# How the telegraph amplitude of a floating-gate cell responds to changes in the cell

A trap in the tunnel oxide that captures and emits one electron switches the threshold voltage of a floating-gate cell between two values. Their difference is the telegraph amplitude $A$. We ask how $A$ and the accompanying step in read current respond when the trap position, the oxide thickness, the width or the gate coupling of a split-gate cell is changed.

## Model

The floating gate covers a channel of width $W$ and length $L$. The tunnel oxide has thickness $t$ and permittivity $\varepsilon$, so its capacitance is $C_t=C_{ox}WL$ with $C_{ox}=\varepsilon/t$. The floating gate has capacitance $C_{cg}$ to the control gate and $C_p$ to the remaining electrodes, of which $C_s$ belongs to the select gate. Define

$$C_e=C_{cg}+C_p,\qquad C_T=C_t+C_e,\qquad g=\frac{C_{cg}}{C_T}.$$

The trap lies at distance $x$ from the channel, $u=x/t$, and capture adds the charge $-q$, with $q>0$. The results hold under four premises.

1. The channel is uniform: one surface potential $\psi$ describes the whole area $WL$ in either trap state.
2. All capacitances are constant. The tunnel oxide is a parallel-plate capacitor, and the trap couples to its two plates and to no other electrode.
3. The trap exchanges its electron with the channel, so the net floating-gate charge is fixed. Electrodes other than the control gate stay at fixed voltages unless stated otherwise.
4. The channel is in weak inversion. Its charge changes by $-C_d\,\delta\psi$, where $C_d$ is the depletion capacitance, and the current is $I\propto\exp(q\psi/k_BT)$ with a prefactor independent of the trap state. The select transistor acts as a closed switch.

Threshold is the control-gate voltage at which $I$ reaches a fixed reference value. By premise 4 it corresponds to a fixed $\psi$.

## The amplitude

With the channel at unit potential and the floating gate grounded, the potential at the trap is $1-u$. By Green's reciprocity theorem the electron therefore induces $q(1-u)$ on the channel and, by the same argument, $qu$ on the floating gate when both are held at fixed potential. Let $\delta V_f$ and $\delta V_{cg}$ be the changes of the floating-gate and control-gate potentials between the empty and the filled state. Charge balance on the channel and on the floating gate gives

$$C_d\,\delta\psi+C_t(\delta\psi-\delta V_f)=-q(1-u),\tag{1}$$

$$C_t(\delta V_f-\delta\psi)+C_e\,\delta V_f-C_{cg}\,\delta V_{cg}=-qu.\tag{2}$$

To restore threshold, set $\delta\psi=0$ and $\delta V_{cg}=A$. Equation (1) requires $\delta V_f=q(1-u)/C_t$, and (2) then gives

$$A=\frac{q\,(1-x/t)}{g\,C_{ox}WL}+\frac{q}{C_{cg}}\,\frac{x}{t}.\tag{3}$$

The first term raises the floating gate enough to cancel the charge induced on the channel. The second compensates the charge induced on the floating gate. The ratio of second to first is $C_tu/[C_T(1-u)]$, which vanishes as the trap approaches the interface. At $x=t$ the amplitude is $q/C_{cg}$, the threshold shift of one stored electron.

Because $g$ depends on $C_t$, predictions are easier after substituting its definition:

$$A=\frac{q}{C_{cg}}\left[1+\frac{C_e\,(t-x)}{\varepsilon WL}\right].\tag{4}$$

Call $f=1-q/(C_{cg}A)$ the share of $A$ carried by the second term in the bracket. For $x<t$ it lies between 0 and 1. Multiplying that term by a factor $k$ at fixed $C_{cg}$ changes the amplitude to $A'$, with

$$\frac{A'}{A}=1+f\,(k-1).\tag{5}$$

For the current step, set $\delta V_{cg}=0$ in (1) and (2). Capture lowers the surface potential by

$$\Delta\psi=\frac{q}{C_d+\left(1+C_d\,x/\varepsilon WL\right)/S},\qquad S=\frac{1}{C_e}+\frac{t-x}{\varepsilon WL},\tag{6}$$

where $S$ is the inverse capacitance between the plane of the trap and the external electrodes. The current falls by the fraction

$$r=1-\exp(-q\,\Delta\psi/k_BT).\tag{7}$$

## The reference cell

Take a model cell for a 40 nm embedded process at 300 K. Its assumed parameters are $W=$ 60 nm, $L=$ 100 nm, $t=$ 10 nm, $\varepsilon/\varepsilon_0=$ 3.9 and $x=$ 1 nm. The assumed capacitances are $C_{cg}=$ 40 aF, $C_p=$ 20 aF, $C_s=$ 10 aF and $C_d=$ 10 aF. All numbers below belong to this model.

Then $C_t=$ 20.7 aF and $g=$ 0.496. The two terms of (3) are 14.0 mV and 0.40 mV, so $A=$ 14.4 mV and $f=$ 0.723.

## Predictions

Each change starts from the reference cell.

**1. The trap lies deeper, at $x'=$ 2 nm.** Less charge is induced on the channel, so $A$ falls. With $k=(t-x')/(t-x)$, equation (5) predicts $A'/A=$ 0.920. In (6), $S$ falls and $x$ rises, and both reduce the current step.

**2. The oxide is thinned to $t'=$ 8 nm at fixed $x$.** The floating gate is closer to the trap and needs a smaller rise to cancel its effect. Here $k=(t'-x)/(t-x)$, so $A'/A=$ 0.839. The current step falls with $S$.

**3. The whole cell is made half as wide.** Every capacitance halves and $g$ is unchanged. The same charge then produces twice the voltage, so $A$ and $\Delta\psi$ double. By (7) the current step becomes $r(2-r)$, which is less than $2r$.

**4. The channel is made half as wide at fixed $C_{cg}$ and $C_p$.** Now $C_t$ and $C_d$ halve, but $g$ rises and offsets part of the loss of area. With $k=2$, the ratio is $1+f=$ 1.72. The current step grows because $C_d$ falls and $S$ rises while $C_d/W$ stays fixed.

**5. The control-gate capacitance is doubled.** The required rise $\delta V_f$ is unchanged, and the control gate produces it more efficiently. Equation (4) can be written $A=\delta V_f+(q+C_p\,\delta V_f)/C_{cg}$, of which the second part halves. Since $\delta V_f/A=fC_{cg}/C_e$, the ratio is $\tfrac12(1+fC_{cg}/C_e)=$ 0.741. The larger $C_e$ lowers $S$ and the current step.

**6. The capacitance $C_p$ is doubled.** The fixed electrodes hold the floating gate more firmly, so the control gate must move further. With $k=1+C_p/C_e$, the ratio is $1+fC_p/C_e=$ 1.24. The current step nevertheless falls, because the larger $C_e$ lowers $S$.

**7. The select gate is swept together with the control gate.** This transfers $C_s$ from $C_p$ to $C_{cg}$ and leaves $C_e$ unchanged. The bracket in (4) keeps its value, so the ratio is $C_{cg}/(C_{cg}+C_s)=$ 0.800. Nothing in (6) changes, and the current step stays the same.

## Calculation

Evaluating (3), (6) and (7) with each changed set of parameters gives the following values.

| Change | $g$ | $A'$ (mV) | $A'/A$ | $\Delta\psi$ (mV) | $r$ (%) |
|---|---|---|---|---|---|
| Reference | 0.496 | 14.4 | 1 | 5.84 | 20.2 |
| 1. Deeper trap | 0.496 | 13.3 | 0.920 | 5.37 | 18.8 |
| 2. Thinner oxide | 0.466 | 12.1 | 0.839 | 5.21 | 18.2 |
| 3. Cell half as wide | 0.496 | 28.9 | 2 | 11.7 | 36.3 |
| 4. Channel half as wide | 0.569 | 24.9 | 1.72 | 10.6 | 33.6 |
| 5. $C_{cg}$ doubled | 0.663 | 10.7 | 0.741 | 5.41 | 18.9 |
| 6. $C_p$ doubled | 0.397 | 17.9 | 1.24 | 5.57 | 19.4 |
| 7. Both gates swept | 0.619 | 11.6 | 0.800 | 5.84 | 20.2 |

The ratios and the directions of change agree with the predictions. Changes 6 and 7 show that the threshold amplitude does not determine the current step: $A$ depends on how $C_e$ is divided between swept and fixed electrodes, whereas $r$ depends on their sum.

The amplitude can also be expressed as the number of stored electrons that would give the same threshold shift. This number is $C_{cg}A/q$, the bracket in (4), and it increases with $C_e$. Doubling $C_{cg}$ lowers the amplitude from 14.4 mV to 10.7 mV, yet raises its equivalent from 3.61 to 5.34 stored electrons. A larger $C_{cg}$, with the other capacitances fixed, thus reduces the noise relative to a fixed voltage window and increases it relative to a window set by a fixed number of stored electrons.

How far can a larger control-gate capacitance lower the amplitude, and at what cost in stored electrons? The plot shows $A$, its equivalent $C_{cg}A/q$ and the current step $r$, each divided by its reference value, as $C_{cg}$ is varied with $C_p$, $C_d$, the temperature, the geometry and the trap position held fixed. The amplitude falls ever more slowly toward the required floating-gate rise $\delta V_f$, which is 0.482 of the reference amplitude, while the equivalent number of electrons grows linearly and the current step falls only slightly.

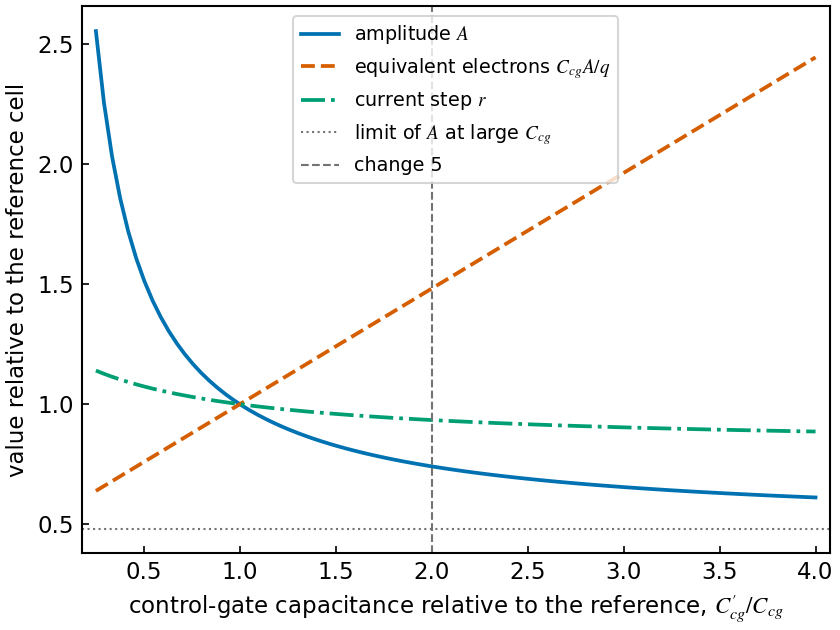

